\section*{Active area of a suppressed copper film at imposed mean current}

\textbf{Problem.} A planar copper film is plated at an imposed mean current density $j$. Bright active spots, where the suppressor has broken down, cover a fraction $x$ of the surface; the rest is passive. Find $x$, its limits and crossovers, its relaxation time and the effect of spot size.

\textbf{Premises.} Cathodic current densities and the overpotential $\eta$ count as positive. Two-electron reduction of Cu$^{2+}$ carries all the current. In parts 1--5 the surface is flat, $\eta$ is uniform, and the surface concentration $c$ of Cu$^{2+}$ is uniform and fixed. Active and passive regions obey Tafel laws with a common transfer coefficient $\alpha$:
\begin{equation}
i_{a,p}(\eta)=j_{a,p}\exp\frac{\eta-\eta_c}{b},\qquad b=\frac{k_BT}{\alpha e},\qquad 0<j_p<j_a .
\end{equation}
Sharp boundaries between the regions are present from the start. They advance into the passive field at the speed $\mu(\eta-\eta_c)$, where the mobility $\mu>0$ and the breakdown overpotential $\eta_c$ are constants. Write $\Delta j=j_a-j_p$.

\subsection*{1. Lever rule}

The currents of the two regions add, so $j=xi_a+(1-x)i_p$. This balance contains two unknowns, $x$ and $\eta$, and gives
\begin{equation}\label{eq:eta}
\eta-\eta_c=b\ln\frac{j}{j_p+x\,\Delta j}.
\end{equation}
The right side decreases with $x$. The boundaries therefore advance when $x$ is too small and retreat when it is too large, and they rest at $\eta=\eta_c$. There the local densities are $j_a$ and $j_p$, and
\begin{equation}\label{eq:lever}
\boxed{x=\frac{j-j_p}{j_a-j_p}},\qquad j_p\le j\le j_a .
\end{equation}
Within this window a larger current enlarges the active area at unchanged potential. For $j<j_p$ the spots vanish and $\eta=\eta_c-b\ln(j_p/j)$. For $j>j_a$ the whole film is active and $\eta=\eta_c+b\ln(j/j_a)$.

\subsection*{2. Dimensional analysis}

The stationary balance contains three quantities of one dimension, which form two groups, $J=j/j_a$ and $r=j_p/j_a$. The area fraction and the share $f=xj_a/j$ of the current carried by the spots are
\begin{equation}\label{eq:groups}
x=\frac{J-r}{1-r},\qquad f=\frac{1-j_p/j}{1-r}.
\end{equation}
No length occurs, so the lever rule leaves the spot size open. A number $n$ of spots per area supplies the length $n^{-1/2}$ and the time $1/(\mu b\sqrt n)$. The electrolyte conductivity $\kappa$ and the ion diffusivity $D$ supply the lengths $\kappa b/\Delta j$ and $FDc/\Delta j$, with $F$ the Faraday constant.

\subsection*{3. Limits}

\emph{Mean density far above the passive density.} Solving \eqref{eq:lever} for $j_a$ gives
\begin{equation}\label{eq:local}
j_a=\frac{j}{x}\left[1-(1-x)\frac{j_p}{j}\right]=f\,\frac{j}{x}.
\end{equation}
For $j_p\ll j$ the local active density is thus $j/x$, with a relative correction smaller than $j_p/j$. The estimate $j/x$ is too high by the factor $1/f$. By \eqref{eq:groups}, $f\ge1-\varepsilon$ requires
\begin{equation}\label{eq:tol}
j\ge\frac{j_p}{\varepsilon+r-\varepsilon r}.
\end{equation}

\emph{Near threshold.} With $j=j_p(1+\delta)$ and $\delta\ll1$,
\begin{equation}
x=\frac{r\delta}{1-r},\qquad f=\frac{\delta}{1-r}\left[1-\delta+O(\delta^2)\right].
\end{equation}
As $\delta\to0$ the passive field takes the whole current, and $j/x$ diverges while $j_a$ stays fixed.

\emph{Near saturation.} The passive area and its share of the current vanish linearly as $J\to1$:
\begin{equation}
1-x=\frac{1-J}{1-r},\qquad 1-f=\frac{r}{J}\,(1-x).
\end{equation}

\emph{Strong suppression.} For $r\to0$ at fixed $J$, the geometric series gives
\begin{equation}
x=J-(1-J)\,r+O(r^2).
\end{equation}

\emph{Weak suppression.} For $r\to1$ the window closes and the slope $dx/dJ=1/(1-r)$ diverges. At fixed $x$, $J=1-(1-x)(1-r)$, so
\begin{equation}
f=\frac{x}{J}=x+x(1-x)(1-r)+O\big((1-r)^2\big).
\end{equation}
The current is then shared in proportion to area at leading order.

\subsection*{4. Crossovers}

Setting $f=1/2$, $x+f=1$ and $x=1/2$ in \eqref{eq:groups} gives, in turn, the harmonic, geometric and arithmetic means:
\begin{equation}
j_{\rm har}=\frac{2j_aj_p}{j_a+j_p},\qquad j_{\rm geo}=\sqrt{j_aj_p},\qquad j_{\rm ar}=\frac{j_a+j_p}{2}.
\end{equation}
Between $j_{\rm har}$ and $j_{\rm ar}$ the spots carry most of the current on less than half of the area. For $r\ll1$ this range runs from about $2j_p$ to about $j_a/2$. At $j_{\rm geo}$ the two small parameters $j_p/j$ and $j/j_a$ both equal $\sqrt r$.

How far does the spots' share of the current run ahead of their share of the area? The plot shows $f$ and $x$ across the window $j_p\le j\le j_a$, on a logarithmic current axis, for the assumed values $j_p=1$~mA/cm$^2$ and $j_a=50$~mA/cm$^2$. The spots already carry half the current at $j_{\rm har}=1.96$~mA/cm$^2$, where they cover only 2.0\,\% of the film, and they reach half the area only at $j_{\rm ar}=25.5$~mA/cm$^2$, where they carry 98\,\% of the current.

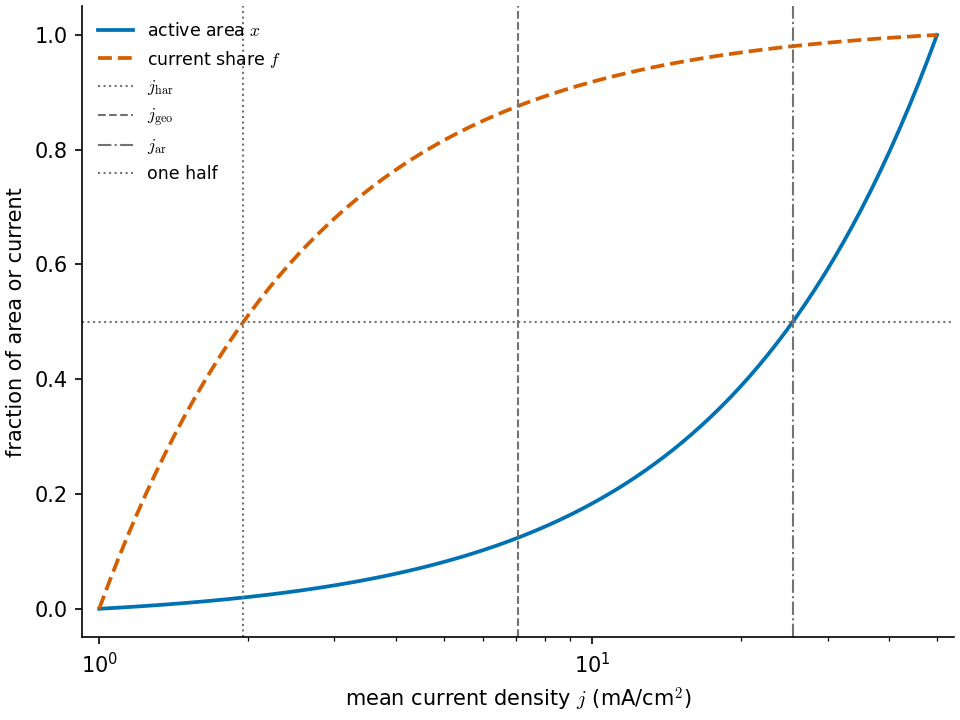

\subsection*{5. Relaxation time}

Take equal, non-overlapping discs of radius $R$ at fixed $n$, so that $x=\pi nR^2$. From \eqref{eq:eta},
\begin{equation}
\frac{dR}{dt}=\mu b\ln\frac{j}{j_p+\pi nR^2\Delta j}.
\end{equation}
Linearising about the stationary radius gives the decay rate $1/\tau=(2\mu b/R)(1-j_p/j)$. Eliminating $R$ with \eqref{eq:lever} and writing $q=j/j_p$,
\begin{equation}
\tau=\tau_0\frac{q}{\sqrt{q-1}},\qquad \tau_0=\frac{1}{2\mu b}\sqrt{\frac{j_p}{\pi n\,\Delta j}} .
\end{equation}
Near threshold $\tau=\tau_0\delta^{-1/2}(1+\delta)$. For $q\gg1$, $\tau=\tau_0\sqrt q\,[1+1/(2q)+\dots]$. The derivative $d\tau/dq=\tau_0(q-2)/[2(q-1)^{3/2}]$ has the sign of $q-2$, so the two regimes meet in a minimum $\tau=2\tau_0$ at $j=2j_p$, provided the discs are separate there.

\subsection*{6. Spot size}

Now let $\eta$ and the concentration vary around one isolated spot. Assume steady diffusion in a supported electrolyte filling a half-space, and a rate of first order in the local concentration, with $c$ its surface value far from the spot. Potential and concentration both obey Laplace's equation.

\emph{Small spots.} To first order the source is the uniform excess density $\Delta j$ on the disc. Summing point sources $1/(2\pi d)$, with $d$ the distance from the source, gives at radial position $\rho\le R$
\begin{equation}
u(\rho)=\frac{1}{2\pi}\int_0^{2\pi}\sqrt{R^2-\rho^2\sin^2\theta}\,d\theta=\frac{2R}{\pi}E\!\left(\frac{\rho^2}{R^2}\right),
\end{equation}
where $E(m)$ is the complete elliptic integral of the second kind with parameter $m$. The rim value is $u(R)=2R/\pi$ and the disc average is $\langle u\rangle=8R/(3\pi)$.

The overpotential is lowered by $u\,\Delta j/\kappa$ and the concentration by $u\,\Delta j/(2FD)$. A stationary rim sits at $\eta_c$, so the mean overpotential of the spot lies below $\eta_c$ by $2R\,\Delta j/(3\pi\kappa)$. Expanding the rate to first order,
\begin{equation}\label{eq:size}
\frac{\langle i_a\rangle}{j_a}\simeq1-\frac{R}{R_\Omega}-\frac{R}{R_D},\qquad
R_\Omega=\frac{3\pi\kappa b}{2\Delta j},\qquad R_D=\frac{3\pi FDc}{4\Delta j}.
\end{equation}
The uniform conditions of part 1 thus require $R\ll R_\Omega$ and $R\ll R_D$.

\emph{Large spots.} For $R\gg R_D$ and $j_p\to0$ the spot acts as an absorbing disc in an inert plane, whose steady diffusive uptake is $4DcR$. Independent spots ($x\ll1$) then carry $j=8nFDcR$, so
\begin{equation}
x=\frac{\pi j^2}{64\,n\,(FDc)^2}.
\end{equation}
This quadratic law crosses the linear law $x=j/j_a$ at $j_D=64n(FDc)^2/(\pi j_a)$.

\emph{Flatness.} With molar volume $V_m$, a small spot ($R\ll R_D,R_\Omega$) rises above the field at the speed $V_m\Delta j/(2F)$. The film counts as flat for times short against $t_h=2FR/(V_m\Delta j)$.

\subsection*{7. Numbers}

The conditions are $T=300$~K and $j=5$~mA/cm$^2$. The following parameters are assumed, and the results belong to this model film and bath: $j_a=50$~mA/cm$^2$, $j_p=1$~mA/cm$^2$, $\alpha=0.5$, $\mu=10$~$\mu$m/(V\,s), $n=1000$~mm$^{-2}$, $\kappa=50$~S/m, $D=500$~$\mu$m$^2$/s, $c=250$~mol/m$^3$ and $V_m=7$~cm$^3$/mol. They give $r=0.020$ and $b=51.7$~mV.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $j$ (mA/cm$^2$) & $x$ & $f$ & $j/x$ (mA/cm$^2$)\\
\hline
$j_{\rm har}$ & 1.96 & 0.0196 & 0.500 & 100\\
imposed & 5 & 0.0816 & 0.816 & 61.2\\
$j_{\rm geo}$ & 7.07 & 0.124 & 0.876 & 57.1\\
$j_{\rm ar}$ & 25.5 & 0.500 & 0.980 & 51\\
\hline
\end{tabular}
\end{center}

At the imposed current, $j/x$ exceeds $j_a$ by 22.5\,\%. For a tolerance $\varepsilon=0.05$, \eqref{eq:tol} requires $j\ge14.5$~mA/cm$^2$.

The lever rule gives the spot radius $R=5.10$~$\mu$m, against $R_D=58.0$~$\mu$m and $R_\Omega=24.9$~mm. Diffusion therefore sets the tighter limit on size, and \eqref{eq:size} lowers the mean density of an isolated spot of this radius by 8.8\,\% at first order. The crossover $j_D=593$~mA/cm$^2$ exceeds $j_a$, so the quadratic regime lies outside the window.

The diffusion time is $R^2/D=0.052$~s, the relaxation time is $\tau=6.16$~s, and $t_h=287$~s. Each exceeds the preceding one more than tenfold, so the active area settles while the film is still flat, in the interval $\tau\ll t\ll t_h$.